# Lax ellipsoidal model: from two coupled bands to the Fermi level of a semimetal

In the Lax model, two coupled band doublets separated by a gap give a nonparabolic energy with ellipsoidal constant-energy surfaces. The problems below derive this dispersion, the carrier density, the masses and the neutrality condition, and then apply them to a model of pure bismuth.

**Conventions**

- The wavevector $\mathbf k$ is measured from the centre of the pocket in question.
- The electron energy $E$ is measured upward from the conduction-band edge at the point L. The valence-band edge at L lies at $-E_g$, with $E_g>0$.
- $M$ is the electron mass tensor at the band edge, in units of mass. It is symmetric and positive definite.
- Two abbreviations are used throughout:

$$\gamma(E)=E\left(1+\frac{E}{E_g}\right),\qquad F(E)=\frac{d\gamma}{dE}=1+\frac{2E}{E_g}.$$

- Densities count both spin states and refer to zero temperature.

## Problem 1. The dispersion

At L the crystal has inversion and time-reversal symmetry. One conduction doublet and one valence doublet, of opposite parity, are coupled by the $\mathbf k\cdot\mathbf p$ term. The free-electron term $\hbar^2k^2/2m_e$ and the coupling to all other bands are dropped. Find $E(\mathbf k)$.

### Solution

Let $\Theta$ be the product of inversion and time reversal. It is antiunitary, and $\Theta^2=-1$ for an electron with spin. The doublets are $\{c,\Theta c\}$ and $\{v,\Theta v\}$.

The velocity operator $\hat{\mathbf v}$ is odd under inversion, so it has no matrix elements within a doublet of definite parity. It is also odd under time reversal, so it commutes with $\Theta$. Therefore

$$\langle\Theta c|\hat{\mathbf v}|\Theta v\rangle=\langle c|\hat{\mathbf v}|v\rangle^*,\qquad \langle\Theta c|\hat{\mathbf v}|v\rangle=-\langle c|\hat{\mathbf v}|\Theta v\rangle^*.$$

With $\alpha=\hbar\mathbf k\cdot\langle c|\hat{\mathbf v}|v\rangle$ and $\beta=\hbar\mathbf k\cdot\langle c|\hat{\mathbf v}|\Theta v\rangle$, the Hamiltonian is

$$H=\begin{pmatrix}0&B\\B^\dagger&-E_g\end{pmatrix},\qquad B=\begin{pmatrix}\alpha&\beta\\-\beta^*&\alpha^*\end{pmatrix}.$$

Multiplication gives $BB^\dagger=(|\alpha|^2+|\beta|^2)\,\mathbb 1$. Eliminating the valence amplitudes from the eigenvalue equation then yields

$$E(E+E_g)=|\alpha|^2+|\beta|^2.$$

Write the two complex velocity vectors as $\mathbf w_1+i\mathbf w_2$ and $\mathbf w_3+i\mathbf w_4$, with real $\mathbf w_j$. The right-hand side becomes $\hbar^2\sum_j(\mathbf w_j\cdot\mathbf k)^2$. Division by $E_g$ gives

$$\boxed{\gamma(E)=\frac{\hbar^2}{2}\,\mathbf k\cdot M^{-1}\cdot\mathbf k,\qquad M^{-1}=\frac{2}{E_g}\sum_{j=1}^4\mathbf w_j\mathbf w_j^{T}}\tag{1}$$

The tensor $M^{-1}$ is positive definite when the four vectors span three dimensions, which is assumed from here on. Two nondegenerate bands would supply just $\mathbf w_1$ and $\mathbf w_2$, and the energy would then be flat along at least one direction. The doublets are therefore needed for a closed ellipsoid.

The conduction branch of equation (1) is

$$E=\frac{E_g}{2}\left(\sqrt{1+\frac{4\gamma}{E_g}}-1\right),\qquad F=\sqrt{1+\frac{4\gamma}{E_g}},$$

where $\gamma$ now stands for the quadratic form in $\mathbf k$.

## Problem 2. Density and density of states

A pocket is filled up to the energy $E>0$. Find its electron density $n$ and its density of states $g=dn/dE$.

### Solution

The substitution $\mathbf k=M^{1/2}\mathbf u$, with $M$ taken relative to a unit mass, turns the ellipsoid into a sphere. Its Jacobian is $\sqrt{\det M}$. Restoring the mass units, the volume in $\mathbf k$ space is

$$V_k=\frac{4\pi}{3}\sqrt{\det M}\left(\frac{2\gamma}{\hbar^2}\right)^{3/2}.$$

Each spin state contributes $1/(2\pi)^3$ states per unit of $\mathbf k$ volume and crystal volume. Hence $n=2V_k/(2\pi)^3$, or

$$\boxed{n(E)=\frac{\sqrt{\det M}}{3\pi^2\hbar^3}\left[2E\left(1+\frac{E}{E_g}\right)\right]^{3/2}}\tag{2}$$

Differentiation with $d\gamma/dE=F$ gives

$$g(E)=\frac{\sqrt{\det M}}{\pi^2\hbar^3}\sqrt{2\gamma(E)}\;F(E).\tag{3}$$

Compared with a parabolic pocket of the same $M$ and $E$, the density is larger by $(1+E/E_g)^{3/2}$. The density of states is larger by $F\sqrt{1+E/E_g}$.

## Problem 3. Momentum mass and curvature mass

Find the velocity $\mathbf v=\hbar^{-1}\nabla_{\mathbf k}E$. Then compare the tensor that links momentum to velocity with the one defined by the band curvature.

### Solution

The gradient of equation (1) is $F\,\hbar\mathbf v=\hbar^2M^{-1}\mathbf k$. Therefore

$$\mathbf v=\frac{\hbar M^{-1}\mathbf k}{F},\qquad \hbar\mathbf k=F(E)\,M\,\mathbf v.\tag{4}$$

The momentum mass tensor is $F(E)M$: every component grows by the same factor.

For the curvature, differentiate $F\mathbf v=\hbar M^{-1}\mathbf k$ once more and use $\partial F/\partial k_j=2\hbar v_j/E_g$:

$$\frac{1}{\hbar^2}\frac{\partial^2E}{\partial k_i\partial k_j}=\frac{1}{F}\left[(M^{-1})_{ij}-\frac{2}{E_g}v_iv_j\right].\tag{5}$$

The extra term depends on the direction of motion. On a principal axis with edge mass $m$, equation (4) gives $v^2=2\gamma/(mF^2)$. Since $F^2=1+4\gamma/E_g$, the curvature along that axis is $1/(mF^3)$. The curvature mass is then $mF^3$, while the momentum mass is $mF$. A quoted nonparabolic mass therefore needs its definition.

## Problem 4. Cyclotron mass for any field direction

A magnetic field points along the unit vector $\mathbf b$. An orbit lies in the plane $\mathbf k\cdot\mathbf b=\kappa$ and encloses the area $A(E,\kappa)$. Find the semiclassical cyclotron mass

$$m_c=\frac{\hbar^2}{2\pi}\left(\frac{\partial A}{\partial E}\right)_{\kappa}.$$

### Solution

Use $\mathbf k=M^{1/2}\mathbf u$ again. The energy surface becomes $u^2=2\gamma/\hbar^2$. The plane becomes $\mathbf u\cdot(M^{1/2}\mathbf b)=\kappa$, whose squared distance from the origin is $\kappa^2/(\mathbf b\cdot M\cdot\mathbf b)$. The section in $\mathbf u$ space is a disc of area

$$A_u=\pi\left(\frac{2\gamma}{\hbar^2}-\frac{\kappa^2}{\mathbf b\cdot M\cdot\mathbf b}\right).$$

Under a linear map $L$, an area vector is multiplied by $\det L\,(L^{-1})^T$. Here $L=M^{1/2}$, and the unit normal of the disc is $M^{1/2}\mathbf b/\sqrt{\mathbf b\cdot M\cdot\mathbf b}$. Its image is $\mathbf b$ times $\sqrt{\det M/(\mathbf b\cdot M\cdot\mathbf b)}$. Thus

$$A=\pi\sqrt{\frac{\det M}{\mathbf b\cdot M\cdot\mathbf b}}\left(\frac{2\gamma}{\hbar^2}-\frac{\kappa^2}{\mathbf b\cdot M\cdot\mathbf b}\right).$$

The term in $\kappa$ does not depend on $E$, so

$$\boxed{m_c(E)=m_c(0)\left(1+\frac{2E}{E_g}\right),\qquad m_c(0)=\sqrt{\frac{\det M}{\mathbf b\cdot M\cdot\mathbf b}}}\tag{6}$$

The direction of the field enters through $m_c(0)$, and the energy enters through $F$. At a given energy, all orbits of one pocket in a given field share the same mass, whether or not their plane passes through the centre.

## Problem 5. Neutrality fixes the Fermi level

An undoped semimetal has three equivalent electron pockets at L and one hole pocket at T. The valence-band top at T lies at the energy $\Delta>0$, the band overlap. The holes are parabolic with mass tensor $M_h$. Find the Fermi energy $E_F$.

### Solution

The holes fill their ellipsoid up to the kinetic energy $\Delta-E_F$. The counting of Problem 2, without the nonparabolic factor, gives

$$p=\frac{\sqrt{\det M_h}}{3\pi^2\hbar^3}\left[2(\Delta-E_F)\right]^{3/2}.\tag{7}$$

For $E_F>0$ the valence band at L is full, so neutrality reads $3n(E_F)=p$. Cancel the common factors and raise both sides to the power $2/3$:

$$r\,E_F\left(1+\frac{E_F}{E_g}\right)=\Delta-E_F,\qquad r=\left(\frac{9\det M}{\det M_h}\right)^{1/3}.\tag{8}$$

The left side rises from zero and the right side falls to zero as $E_F$ runs from $0$ to $\Delta$. There is thus one solution in this interval, the positive root of a quadratic:

$$\boxed{E_F=\frac{E_g}{2r}\left[\sqrt{(1+r)^2+\frac{4r\Delta}{E_g}}-(1+r)\right]}\tag{9}$$

If the electron pockets were parabolic with the same $M$, equation (8) would give $E_F=\Delta/(1+r)$. The nonparabolic term raises the left side of equation (8), so it lowers $E_F$. It thereby raises $\Delta-E_F$ and the density of both carriers.

## Problem 6. Response to a change of overlap

The overlap changes slightly while $E_g$, $M$ and $M_h$ stay fixed. How do the Fermi energy and the carrier density follow?

### Solution

Differentiate equation (8) with respect to $\Delta$:

$$rF(E_F)\frac{dE_F}{d\Delta}=1-\frac{dE_F}{d\Delta}\quad\Longrightarrow\quad\frac{dE_F}{d\Delta}=\frac{1}{1+rF(E_F)}.\tag{10}$$

The product $rF$ is the ratio of the total electron density of states to that of the holes at the Fermi level. This follows from equation (3), its parabolic counterpart for the holes, and $\Delta-E_F=r\gamma(E_F)$. The carrier type with the smaller density of states therefore takes the larger share of an added overlap.

Since $p\propto(\Delta-E_F)^{3/2}$, the relative change of density is

$$\frac{d\ln p}{d\Delta}=\frac{3}{2(\Delta-E_F)}\,\frac{rF(E_F)}{1+rF(E_F)}.\tag{11}$$

## Problem 7. A model of pure bismuth

Apply the chain to a model of pure bismuth with the pocket arrangement of Problem 5. All its parameters are assumed:

- The gap at L is 15 meV and the overlap is 38 meV.
- The principal electron masses at the band edge are 0.001, 0.2 and 0.003 in units of $m_e$.
- The principal hole masses are 0.06, 0.06 and 0.7 in units of $m_e$.
- Axis 1 is the binary, axis 2 the bisectrix and axis 3 the trigonal axis. In pocket A the first principal axis lies along axis 1. The second is turned from axis 2 towards axis 3 by 0.1 rad.
- Pockets B and C follow from A by rotations of 120° and 240° about axis 3.

Find the Fermi energy, the densities and the cyclotron masses at the Fermi level.

### Solution

**Fermi energy.** The determinants do not depend on the tilt. Equation (8) gives $r=$ 0.129, and equation (9) gives

$E_F=$ 27.8 meV.

The holes keep the remaining 10.2 meV. Parabolic electron pockets with the same edge masses would put the Fermi level at 33.7 meV.

**Densities.** Equation (2) gives 7.85 × 10¹⁶ cm$^{-3}$ for each electron pocket. Three pockets hold 2.35 × 10¹⁷ cm$^{-3}$, and equation (7) gives a hole density of 2.35 × 10¹⁷ cm$^{-3}$, as neutrality requires. This is 3.61 times the density obtained with parabolic electron pockets.

The neutrality condition $3n(E_F)=p$ of Problem 5 is shown graphically by plotting the total electron density of the three pockets and the hole density against a trial Fermi energy, with the gap fixed at 15 meV, the overlap at 38 meV and the edge masses as listed above. The nonparabolic electron curve meets the falling hole curve at a lower energy and a higher density than the parabolic one does.

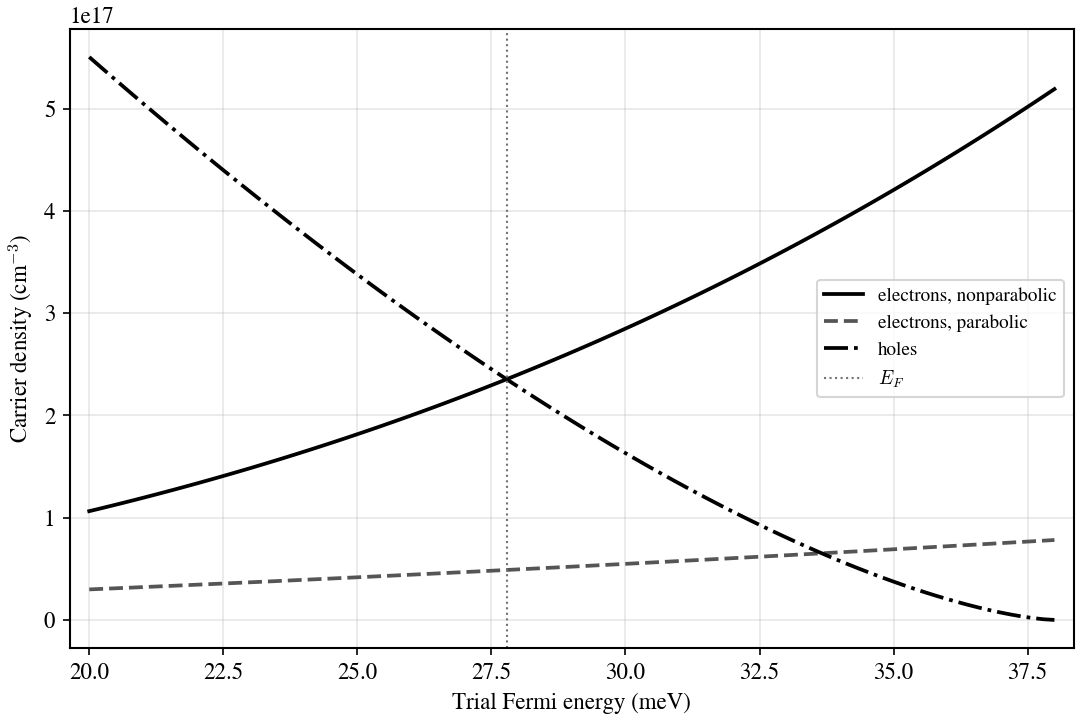

**Mass factor.** At the Fermi level $F=$ 4.70. By Problem 3, the momentum masses grow by this factor. The curvature mass along a principal axis grows by $F^3=$ 104.

**Cyclotron masses.** In pocket A the diagonal components of $M$ are

$$M_{11}=m_1,\quad M_{22}=m_2\cos^2\theta+m_3\sin^2\theta,\quad M_{33}=m_2\sin^2\theta+m_3\cos^2\theta,$$

where $\theta$ is the tilt, and $M_{12}=0$. For pockets B and C, the rotation gives $\mathbf b\cdot M\cdot\mathbf b=\tfrac14M_{11}+\tfrac34M_{22}$ for a field along axis 1. It gives $\tfrac34M_{11}+\tfrac14M_{22}$ along axis 2 and $M_{33}$ along axis 3. Equation (6) then yields, in units of $m_e$:

| Field along | Pocket | $m_c(0)$ | $m_c(E_F)$ |
|---|---|---|---|
| axis 1 | A | 0.0245 | 0.115 |
| axis 1 | B, C | 0.00201 | 0.00945 |
| axis 2 | A | 0.00174 | 0.00819 |
| axis 2 | B, C | 0.00346 | 0.0163 |
| axis 3 | A, B, C | 0.0110 | 0.0517 |

The last two columns differ by the factor $F$ in every row. A field along the trigonal axis gives all three pockets the same mass.

**Response.** The ratio of the densities of states is $rF=$ 0.607. Equation (10) gives $dE_F/d\Delta=$ 0.622. By equation (11), the carrier density changes at the relative rate of 0.0554 per meV of overlap.

These values belong to the assumed model. Its premises are two coupled doublets at L, parabolic holes at T, no doping and zero temperature.